Coulomb mobility in a weakly inverted 3C-SiC channel: response to four changes

The question

Electrons move in a thin inversion channel between a 3C-SiC model semiconductor and a thermal oxide. Singly charged centres sit at random positions in the interface plane, with sheet density N_i. The reference state has T = 300 K and N_i = 10¹¹ cm⁻². The model assumes an isotropic mass of 0.4 free-electron masses and relative permittivities of 10 for the semiconductor and 4 for the oxide. All mobilities below belong to this model.

One condition is changed at a time, with the others held fixed:

(a) the temperature rises to 450 K;
(b) the interface charge density rises to 3 × 10¹¹ cm⁻²;
(c) the oxide is replaced by a dielectric of assumed relative permittivity 10;
(d) the mass falls to an assumed 0.2 free-electron masses.

In which direction does the Coulomb-limited mobility move, and by what factor?

Premises and conventions

The symbol q denotes the positive elementary charge, k a wavenumber, and k_B Boltzmann's constant. Permittivities ε_s and ε_ox are absolute. The carriers are nondegenerate, occupy one parabolic two-dimensional band, and lie in the plane of the charges. Their density is taken to zero, so they do not screen. Both dielectrics are treated as half-spaces. The charges are uncorrelated and scatter independently and elastically, and no other scattering acts.

The Born result

Around an interface charge the field is radial and has the same magnitude at equal distance in both half-spaces. Its tangential component is then continuous across the interface, and its normal component vanishes there away from the charge. Gauss's law over two hemispheres gives the magnitude of the interaction energy:

U(r) = q²/(4π ε_av r), with ε_av = (ε_s + ε_ox)/2.

The two-dimensional Fourier transform follows from

∫₀^∞ J₀(Qr) e^(−sr) dr = 1/√(Q² + s²)

in the limit s → 0:

U(Q) = q²/(2 ε_av Q).

An elastic deflection through θ transfers Q = 2k sin(θ/2). For random charges the squared matrix elements add in proportion to N_i. Fermi's golden rule, with the factor 1 − cos θ for momentum loss, gives

1/τ = [N_i m/(2πħ³)] ∫₀^(2π) U(Q)² (1 − cos θ) dθ.

Since 1 − cos θ = 2 sin²(θ/2), the angular dependence cancels, and the integral equals πq⁴/(4ε_av²k²). With E = ħ²k²/(2m),

τ(E) = 16 ħ ε_av² E/(q⁴ N_i).

In two dimensions the density of states is constant. The linearised Boltzmann equation then weights τ by E exp(−E/k_BT):

⟨τ⟩ = ∫₀^∞ E τ(E) e^(−E/k_BT) dE / ∫₀^∞ E e^(−E/k_BT) dE.

Because τ is proportional to E, its average is its value at E = 2k_BT. From μ = q⟨τ⟩/m,

μ_B = 32 ħ ε_av² k_BT/(m q³ N_i).

The subscript B marks the Born approximation, a premise that is removed below.

Prediction by reasoning

(a) Heating raises the mobility. Faster electrons transfer a larger Q for the same deflection angle, and U(Q) falls as 1/Q. The relaxation time grows in proportion to energy, so μ_B grows in proportion to T.

(b) More interface charge lowers the mobility. Independent scattering rates add, so μ_B is inversely proportional to N_i.

(c) A dielectric of higher permittivity raises the mobility. It weakens the interaction, and the rate contains the square of that interaction. The quantity to be squared is the ratio of the average permittivities, because the semiconductor half-space is unchanged.

(d) A lighter mass raises the mobility. At fixed energy the density of final states falls in proportion to m, while the squared matrix element rises as 1/m through the smaller momentum transfer. These effects cancel in τ. The remaining 1/m comes from the acceleration of the carrier by the applied field.

Prediction by calculation

In the reference state μ_B = 358 cm²/(V s). The four changes give:

(a) μ_B = 537 cm²/(V s), a factor of 1.50;
(b) μ_B = 119 cm²/(V s), a factor of 0.333;
(c) μ_B = 731 cm²/(V s), a factor of 2.04;
(d) μ_B = 717 cm²/(V s), a factor of 2.

Removing the Born premise

The strength of one collision is measured by

η = q²/(4π ε_av ħv), where v = √(2E/m).

For a repulsive 1/r potential in two dimensions, the partial wave of angular momentum l has, apart from a phase common to all l,

exp(2iδ_l) = Γ(|l| + 1/2 + iη)/Γ(|l| + 1/2 − iη).

For l ≥ 0 the recurrence of the gamma function gives

δ_(l+1) − δ_l = arctan[η/(l + 1/2)].

The transport cross-section, which is a length in two dimensions, is

σ_tr = (2/k) Σ sin²(δ_(l+1) − δ_l),

summed over all integers l. The pairs with negative l repeat the terms with l ≥ 0. Therefore

σ_tr = (4/k) Σ_(l≥0) η²/[(l + 1/2)² + η²] = (2πη/k) tanh(πη).

An attractive centre changes η to −η and leaves σ_tr unchanged. With 1/τ = N_i v σ_tr and v = ħk/m, the mobility of carriers at one energy is

qτ/m = q/[2πħ N_i η tanh(πη)].

When πη is small, tanh(πη) tends to πη, and this expression becomes the Born result. The thermal average brings in one dimensionless number:

b = m q⁴/(32π² ε_av² ħ² k_BT), with η = √(b/x) and x = E/(k_BT).

The mobility without the Born premise is

μ = [q/(2πħ N_i)] ∫₀^∞ x e^(−x) dx/[η tanh(πη)].

In the reference state, an electron with E = k_BT has πη = 6.51. This exceeds 1, so the small-πη premise is not met. The full integral gives μ = 1550 cm²/(V s), which is 4.34 times the Born value. The increase has a definite sign: tanh(πη) is smaller than πη for every positive η, so the Born rate is too high at every energy.

How the responses change

Temperature, permittivity and mass enter the full mobility through b alone, while N_i remains a prefactor. The sensitivity to b follows from

d ln{1/[η tanh(πη)]}/d ln η = −1 − 2πη/sinh(2πη).

The right side lies between −2 and −1. Since η is proportional to √b, the mobility at each x varies with b with a local power between −1 and −1/2. A thermal average with positive weights keeps the power between these bounds. The Born end is μ ∝ 1/b, and the strong-collision end is μ ∝ 1/√b.

The directions of all four answers therefore survive. The factor in (b) survives unchanged. The factors in (a), (c) and (d) lie between the Born factor and its square root. Evaluating the full integral gives:

(a) μ = 1910 cm²/(V s), a factor of 1.23 instead of 1.50;
(b) μ = 518 cm²/(V s), a factor of 0.333, as before;
(c) μ = 2240 cm²/(V s), a factor of 1.44 instead of 2.04;
(d) μ = 2220 cm²/(V s), a factor of 1.43 instead of 2.

The reduced responses have a direct limit. For large πη, tanh(πη) tends to 1, and the thermal integral becomes Γ(5/2)/√b. Thus

μ → 3q/(8√π ħ N_i √b).

In this limit μ varies as √T, as ε_av and as 1/√m. For the reference state, the full mobility is 1.002 times this limiting value. The linear temperature law belongs to weak collisions, whereas the reference channel lies close to the square-root law.

The full mobility follows the Born line at small b and bends over to the strong-collision line as b grows, well before the reference state at b = 4.30. All three curves are drawn against b at a fixed interface charge density N_i = 10¹¹ cm⁻², so heating, a higher permittivity or a lighter mass each move the channel to the left along the full curve.

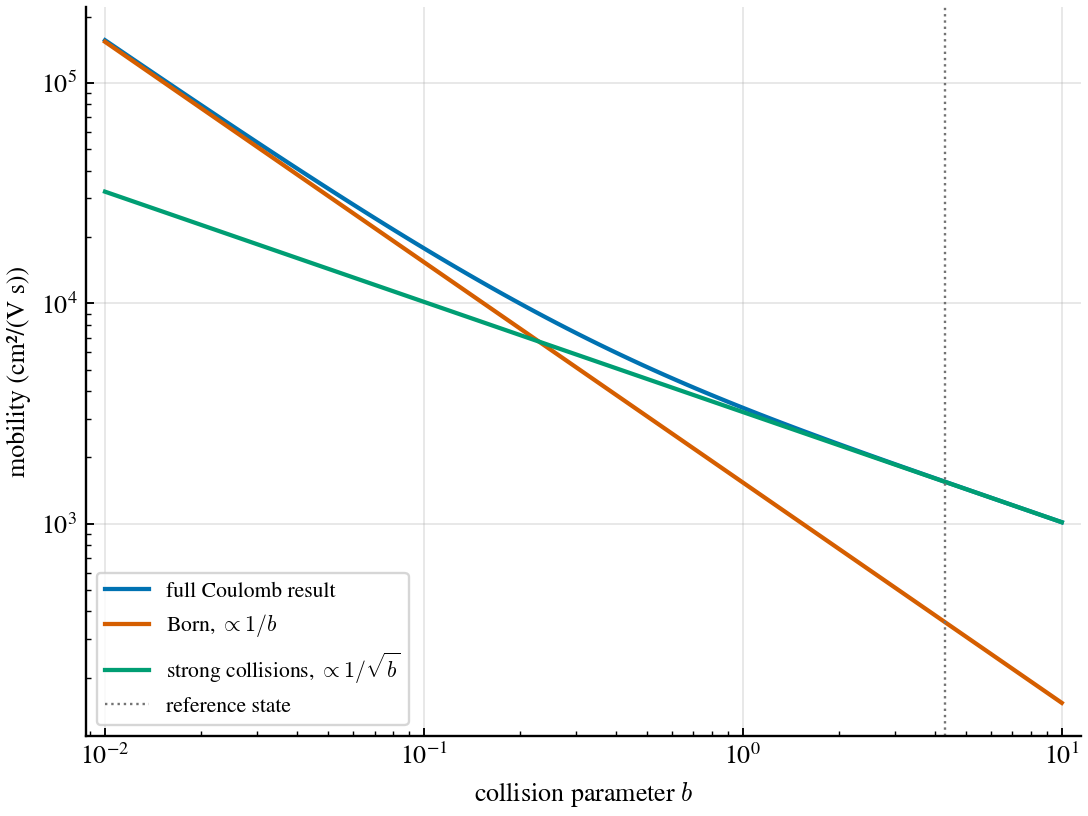

A change equivalent to heating

Which dielectric, at the original temperature, would produce the same mobility as the heating in (a)? The combination ε_av²T must take the same value in both cases. Hence ε_av must rise by √(T₂/T), where T₂ is the higher temperature, and

ε_ox,new = (ε_s + ε_ox)√(T₂/T) − ε_s.

The required relative permittivity is 7.15. The equivalence holds with or without the Born premise, because both mobilities depend on temperature and permittivity through the same b. The full integral for this dielectric gives 1910 cm²/(V s), equal to the value found for the heated channel.

Answer

Heating, a higher dielectric permittivity and a lighter mass raise the mobility; additional interface charge lowers it. The Born formula gives the factors for weak collisions. For the parameters assumed here, the full Coulomb calculation keeps every direction and the inverse dependence on N_i, but reduces the gains from heating, permittivity and mass to 1.23, 1.44 and 1.43, respectively.